# Ni residues by total-reflection fluorescence: how does the calibration uncertainty scale with only three standards?

**Question**

I measure Ni residues on wafers by total-reflection X-ray fluorescence. The calibration is a straight line through three standards, each read once:

| Standard | Ni areal density $x_i$ (cm⁻²) | Net Ni count rate $y_i$ (s⁻¹) |
|---|---|---|
| 1 | 2.0 × 10¹¹ | 1.3 |
| 2 | 5.0 × 10¹¹ | 2.7 |
| 3 | 1.1 × 10¹² | 5.9 |

My unknown wafer gave three readings: 1.5, 1.7 and 1.6 s⁻¹. For the uncertainty of its Ni density I have the formula

$$
s_x=\frac{s}{|b|}\sqrt{\frac1m+\frac1n+\frac{(y_0-\bar y)^2}{b^2S_{xx}}}.
$$

Which term matters when? Should I repeat the reading, add standards, or spread the standards further apart? And can I multiply $s_x$ by a coverage factor to get a 95 % interval?

---

**Answer**

In your data the three terms under the root are of similar weight. Repeating the reading or spreading the standards reduces one of them. Adding standards at fixed mean and mean square spread reduces two, which together make up more than half of the variance. The coverage interval is the weak point: with $s$ from the residuals of three standards alone, the first-order interval excludes zero Ni, while the interval that keeps the full slope error includes it. Here is the derivation, then the regimes, then the interval.

## Premises and the formula

Take the standards' densities $x_i$ as free of error. Let each reading, on a standard or on the unknown, have an independent error of zero mean and the same variance $\sigma^2$. Write $\bar x,\bar y$ for the means over the $n$ standards and $y_0$ for the mean of $m$ readings of the unknown. Define

$$
S_{xx}=\sum_{i=1}^n(x_i-\bar x)^2,\qquad
b=\sum_{i=1}^n c_i\,y_i,\qquad c_i=\frac{x_i-\bar x}{S_{xx}} .
$$

Here $b$ is the least-squares slope, the intercept is $a=\bar y-b\bar x$, and

$$
s^2=\frac{1}{n-2}\sum_{i=1}^n (y_i-a-bx_i)^2
$$

estimates $\sigma^2$. The unknown's density follows by inverting the line:

$$
x_0=\bar x+\frac{d}{b},\qquad d=y_0-\bar y .
$$

Three random quantities enter: $y_0$, $\bar y$ and $b$. Their variances are $\sigma^2/m$, $\sigma^2/n$ and $\sigma^2\sum c_i^2=\sigma^2/S_{xx}$. The reading $y_0$ is independent of the standards, and the covariance of $\bar y$ and $b$ is $\sigma^2\sum c_i/n=0$. To first order in the errors,

$$
\delta x_0=\frac{\delta y_0-\delta\bar y}{b}-\frac{d}{b^2}\,\delta b .
$$

Squaring, averaging and replacing $\sigma$ by $s$ gives your formula.

## Dimensional analysis

Count rate and areal density are two independent dimensions. The quantities $s_x$, $s$, $b$, $d$ and $S_{xx}$ therefore form three dimensionless groups, beside the pure numbers $m$ and $n$:

$$
\frac{|b|s_x}{s},\qquad t=\frac{d}{b\sqrt{S_{xx}}}=\frac{x_0-\bar x}{\sqrt{S_{xx}}},\qquad
\varepsilon=\frac{s}{|b|\sqrt{S_{xx}}} .
$$

The first is the uncertainty in units of $s/|b|$, the second is the position on the line, and the third is the relative standard error of the slope. First-order propagation makes $s_x$ proportional to $s$, so the first group cannot depend on $\varepsilon$:

$$
\frac{|b|s_x}{s}=\sqrt{q+t^2},\qquad q=\frac1m+\frac1n .
$$

The regimes below are limits of this function. The role of $\varepsilon$ returns with the interval.

## Your numbers

| Quantity | Value |
|---|---|
| slope $b$ | 5.14 × 10⁻¹² cm² s⁻¹ |
| intercept $a$ | 0.214 s⁻¹ |
| residual deviation $s$ | 0.107 s⁻¹ |
| $\bar x$ | 6.00 × 10¹¹ cm⁻² |
| $\sqrt{S_{xx}}$ | 6.48 × 10¹¹ cm⁻² |
| $x_0$ | 2.69 × 10¹¹ cm⁻² |
| $s_x$ | 2.00 × 10¹⁰ cm⁻² |
| $t$ | −0.510 |
| $\varepsilon$ | 0.0321 |

The variance shares are 36.0 % from the unknown's readings ($1/m$), 36.0 % from the height of the line ($1/n$) and 28.1 % from its tilt ($t^2$).

## Regimes, one parameter at a time

**Number of readings $m$.** Hold the line and $x_0$ fixed and put $m^*=1/(1/n+t^2)$. Expanding the root on either side gives

$$
s_x\simeq\frac{s}{|b|}\frac1{\sqrt{m^*}}\left(1+\frac{m^*}{2m}\right)\quad(m\gg m^*),
$$

$$
s_x\simeq\frac{s}{|b|}\frac1{\sqrt m}\left(1+\frac{m}{2m^*}\right)\quad(m\ll m^*).
$$

Repeats average down the unknown's own noise and leave the error of the line untouched. Since $t^2\ge0$, the crossover obeys $m^*\le n$: with three standards it comes at three readings or earlier. For your wafer $m^*$ is 1.68. Endless repetition would lower $s_x$ from 2.00 × 10¹⁰ to 1.60 × 10¹⁰ cm⁻².

**Number of standards $n$.** More standards can also add to $S_{xx}$, so a rule is needed for what stays fixed. Keep $\bar x$, the mean square spread $v=S_{xx}/n$, $b$ and $s$. With $\lambda=(x_0-\bar x)^2/v$,

$$
s_x=\frac{s}{|b|}\sqrt{\frac1m+\frac{1+\lambda}{n}},\qquad n^*=m(1+\lambda),
$$

$$
s_x\simeq\frac{s}{|b|\sqrt m}\left(1+\frac{n^*}{2n}\right)\quad(n\gg n^*),
$$

$$
s_x\simeq\frac{s}{|b|}\sqrt{\frac{1+\lambda}{n}}\left(1+\frac{n}{2n^*}\right)\quad(n\ll n^*).
$$

The small-$n$ form still needs $n\ge3$, because $s$ is undefined for two standards. The conditions $m=m^*$ and $n=n^*$ are the same balance, $n=m(1+\lambda)$, seen from two sides. Your $n^*$ is 5.34, above your three standards, so the line contributes more variance than the repeats do.

**Position $y_0$, or $x_0$.** With the calibration fixed,

$$
s_x\simeq\frac{s\sqrt q}{|b|}\left(1+\frac{t^2}{2q}\right)\quad(t^2\ll q),
$$

$$
s_x\simeq\varepsilon\,|x_0-\bar x|\left(1+\frac{q}{2t^2}\right)\quad(t^2\gg q).
$$

Near the centre the uncertainty is flat with a quadratic rise. Far out it grows in proportion to the distance, and the factor is the relative slope error. The crossover is at

$$
|x_0-\bar x|^*=\sqrt{qS_{xx}},\qquad |y_0-\bar y|^*=|b|\sqrt{qS_{xx}} .
$$

For three readings this distance is 5.29 × 10¹¹ cm⁻², beyond both end standards but short of the distance from $\bar x$ to zero Ni. For $m\to\infty$ it shrinks to $\sqrt{S_{xx}/n}$, which is 3.74 × 10¹¹ cm⁻² and lies inside both end standards. Repeating the reading thus turns tilt into the larger term near the ends of the range.

**Spread of the standards $S_{xx}$.** Stretch the standards about a fixed $\bar x$, with $x_0$, $b$ and $s$ fixed. The same two expansions apply:

- For $S_{xx}\gg (x_0-\bar x)^2/q$, $s_x$ tends to $s\sqrt q/|b|$, with relative correction $(x_0-\bar x)^2/(2qS_{xx})$.
- For $S_{xx}\ll (x_0-\bar x)^2/q$, $s_x$ falls as $S_{xx}^{-1/2}$, with relative correction $qS_{xx}/[2(x_0-\bar x)^2]$.

Beyond the crossover, further stretching runs into the floor $s\sqrt q/|b|$, here 1.70 × 10¹⁰ cm⁻².

**Slope $b$.** The answer depends on what is held. At fixed density $x_0$, $t$ does not change and $s_x\propto1/|b|$. At fixed count-rate offset $d\ne0$, a change of slope also moves $x_0$. With $b^*=|d|/\sqrt{qS_{xx}}$,

$$
s_x\simeq\frac{s\sqrt q}{|b|}\left(1+\frac{b^{*2}}{2b^2}\right)\quad(|b|\gg b^*),
$$

$$
s_x\simeq\frac{s|d|}{b^2\sqrt{S_{xx}}}\left(1+\frac{b^2}{2b^{*2}}\right)\quad(|b|\ll b^*).
$$

**Residual deviation $s$.** At first order $s_x$ is linear in $s$ and has no crossover. The crossover in $s$ appears when the slope error is kept in full, as done below.

The crossovers side by side:

| Parameter varied | Crossover | Your value |
|---|---|---|
| $m$ | 1.68 | 3 |
| $n$ at fixed $v$ | 5.34 | 3 |
| $\lvert x_0-\bar x\rvert$ | 5.29 × 10¹¹ cm⁻² | 3.31 × 10¹¹ cm⁻² |
| $\sqrt{S_{xx}}$ at fixed $x_0$ | 4.05 × 10¹¹ cm⁻² | 6.48 × 10¹¹ cm⁻² |
| $\lvert b\rvert$ at fixed $d$ | 3.21 × 10⁻¹² cm² s⁻¹ | 5.14 × 10⁻¹² cm² s⁻¹ |

The last three rows express one condition, $t^2=q$. Your wafer is on the side $t^2<q$.

## The trace end, $x_0\to0$

At zero Ni the distance to the centre is $\bar x$. Put $F_0=\sqrt{q+\bar x^2/S_{xx}}$. Then

$$
s_x(0)=\frac{s}{|b|}F_0,\qquad
s_x(x_0)\simeq s_x(0)\left(1-\frac{\bar x\,x_0}{S_{xx}F_0^2}\right).
$$

The absolute uncertainty stays finite, so the relative uncertainty $s_x/x_0$ diverges as $s_x(0)/x_0$. Setting $s_x=x_0$ gives a quadratic equation. For $\varepsilon<1$ its positive root is

$$
x_\times=\frac{-\varepsilon^2\bar x+\sqrt{\varepsilon^4\bar x^2+(1-\varepsilon^2)s_x(0)^2}}{1-\varepsilon^2}
\simeq s_x(0)-\varepsilon^2\bar x .
$$

The last form holds for small $\varepsilon$ with $t$-type ratios such as $\bar x/\sqrt{S_{xx}}$ fixed. You have $s_x(0)$ = 2.57 × 10¹⁰ cm⁻² and $x_\times$ = 2.51 × 10¹⁰ cm⁻². Below $x_\times$ the standard uncertainty exceeds the density itself.

## From $s_x$ to a coverage interval

Now add the premise that the errors are Gaussian, and take $s$ from the calibration residuals alone, as defined above. Let $\xi$ be the unknown's true distance from $\bar x$. The combination $d-b\xi$ has zero mean and variance $\sigma^2(q+\xi^2/S_{xx})$. It is independent of $s$, since the fit residuals are independent of $\bar y$, $b$ and $y_0$. Hence

$$
T=\frac{d-b\xi}{s\sqrt{q+\xi^2/S_{xx}}}
$$

follows Student's distribution with $n-2$ degrees of freedom. No expansion in the slope error was made.

For three standards there is one degree of freedom, with density $1/[\pi(1+T^2)]$. A coverage $C$ requires $|T|\le k$ with

$$
C=\frac2\pi\arctan k,\qquad k=\tan\frac{\pi C}{2}.
$$

At 95 % this gives $k$ = 12.7. With $\tau=\xi/\sqrt{S_{xx}}$ and $g=k^2\varepsilon^2$, the condition $T^2\le k^2$ reads

$$
(t-\tau)^2\le g\,(q+\tau^2).
$$

For $g<1$ its solutions fill the interval between

$$
\tau_\pm=\frac{t\pm\sqrt{g\,[\,q(1-g)+t^2\,]}}{1-g}.
$$

**Small $g$.** The centre moves away from $\bar x$ by the factor $1+g$, and the half-width becomes

$$
k s_x\left[1+g\left(1-\frac{q}{2(q+t^2)}\right)+\dots\right].
$$

So $x_0\pm ks_x$ is the limit $g\to0$, not merely the limit of small $\varepsilon$: the coverage factor multiplies the slope error.

**Crossover at $g=1$.** There the coefficient of $\tau^2$ vanishes and the interval ceases to be bounded. This happens at $|b|=ks/\sqrt{S_{xx}}$, or at $s=|b|\sqrt{S_{xx}}/k$, which is 0.262 s⁻¹ for your slope and spread. Expressed as a coverage for your data, it happens at $C=(2/\pi)\arctan(1/\varepsilon)$, which is 98.0 %. For any higher coverage, your calibration, with $s$ from its residuals alone, gives no bounded interval.

Your value of $g$ is 0.166. The two intervals for the Ni density are:

| Interval at 95 % | Lower end (cm⁻²) | Upper end (cm⁻²) |
|---|---|---|
| first order, $x_0\pm ks_x$ | 1.52 × 10¹⁰ | 5.24 × 10¹¹ |
| full slope error, $\bar x+\tau_\pm\sqrt{S_{xx}}$ | −8.25 × 10¹⁰ | 4.90 × 10¹¹ |

The full half-width is 1.13 times $ks_x$; the leading correction alone predicts 1.11. The negative lower end is the statistical interval before the constraint $x\ge0$ is imposed.

Coverage $C$ is varied in the plot of both intervals' ends, with your three standards and the three readings of the unknown held fixed. The full interval reaches down to zero Ni at 94.0 % coverage, the first-order one only at 95.3 %. Toward the right edge the full lower end drops away steeply from its first-order counterpart, while the two upper ends stay much closer together.

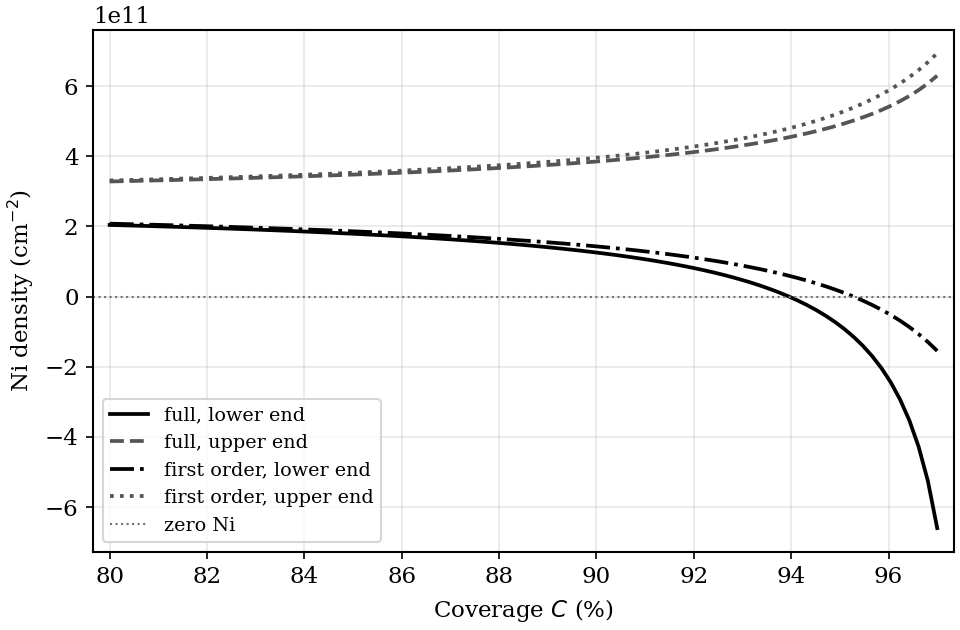

## Is there Ni on the wafer?

Insert zero density, $\xi=-\bar x$, into $T$. Zero is excluded when

$$
|x_0|>k\,s_x(0).
$$

The uncertainty in this test is the one at zero, not the one at $x_0$. Your threshold is 3.26 × 10¹¹ cm⁻², and the estimate 2.69 × 10¹¹ cm⁻² falls below it. With $s$ from the calibration residuals alone, this test does not exclude zero Ni at 95 % coverage.

## What to change

The coverage factor offers the largest lever among the changes compared here. A fourth standard gives two degrees of freedom, for which

$$
C=\frac{k}{\sqrt{2+k^2}},\qquad k=C\sqrt{\frac{2}{1-C^2}} .
$$

This lowers $k$ from 12.7 to 4.30. Place the fourth standard at $\bar x$, so that $S_{xx}$ and $\bar x$ stay as they are, and suppose that $s$, $b$ and $\bar y$ keep their values. The threshold for excluding zero then becomes 1.07 × 10¹¹ cm⁻², and your present estimate would exceed it.

Compare endless repeats with the present three standards: $q$ drops to $1/n$, $k$ stays, and the threshold falls to 2.88 × 10¹¹ cm⁻². That is still above the fourth-standard result. If $s$ is taken from the calibration residuals alone, add a standard before you add readings.